**Exercise**

You want a potential curve of N₂ from 0.95 to 1.80 Å. At each bond length, a restricted Hartree–Fock (RHF) calculation supplies the orbitals. Occupied and virtual orbitals are rotated separately to concentrate their atomic 2p character, and every orbital whose 2p weight exceeds a threshold $t$ becomes active. A complete configuration-interaction calculation (CASCI) then distributes the active electrons among the active orbitals, without reoptimising them.

Choose one $t$ for the whole curve, subject to two requirements:

- both $\sigma_u$ orbitals are active at every bond length drawn;
- the virtual $\sigma_g$ orbital is inactive at 1.10 Å.

The $\sigma_g$ weight is not drawn at other bond lengths and may be larger there. As a precaution, take the largest allowed value with one significant figure.

1. Find the allowed interval and your $t$.
2. Suppose the curve were run with $t=0.2$ instead. Where would it break? Estimate the size and direction of the break at the short-bond end, moving towards shorter bonds.

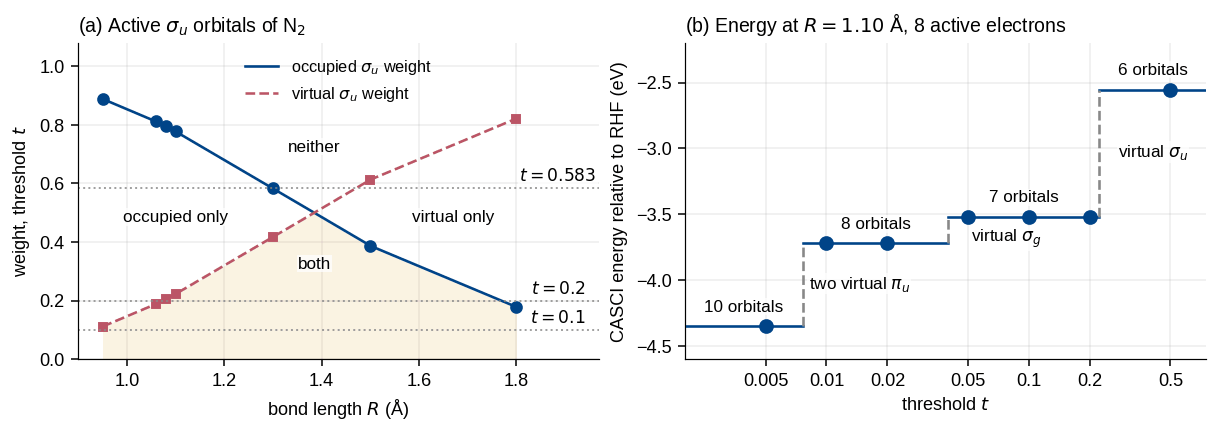

**Solution**

**1.** In panel (a), a fixed threshold is a horizontal line, and both $\sigma_u$ orbitals are active where that line runs through the yellow region. It must stay inside from edge to edge, so the lower of the region's two upper corners sets the ceiling. That is the left one, where the virtual weight is about 0.11.

The floor comes from panel (b). The virtual $\sigma_g$ orbital enters at the step between the 7- and 8-orbital plateaus, near $t=0.04$. Hence

$$0.04\lesssim t\lesssim0.11,$$

and the choice is $t=0.1$. A separate check of the selection confirms 8 electrons in 7 orbitals at all the bond lengths drawn.

The margin is thin at the short end. There the dashed line climbs by about 0.08 over 0.11 Å, a slope of roughly 0.7 Å⁻¹. A spare weight of 0.01 therefore lasts only about $0.01/0.7\approx0.014$ Å if the line is continued to shorter bonds. Extending the curve inward calls for a new choice.

**2.** The line $t=0.2$ leaves the yellow region twice: near 1.07 Å, where the virtual $\sigma_u$ orbital drops out towards shorter bonds, and near 1.77 Å, where the occupied one drops out towards longer bonds.

Panel (b) prices the first loss. At 1.10 Å, close to the break, removing the virtual $\sigma_u$ orbital changes the energy by

$$-2.55-(-3.52)\approx+1.0\ \text{eV}.$$

The RHF energy itself is continuous, so the computed curve jumps **up by about 1 eV** as the bond shortens. Panel (b) cannot size the long-bond break, because there an occupied orbital leaves, taking two electrons out of the active space.

Now compare the points at 0.1 and 0.2 in panel (b): they share a plateau. A threshold test at 1.10 Å alone would pass both settings, though only one gives an unbroken set of active orbitals along the curve.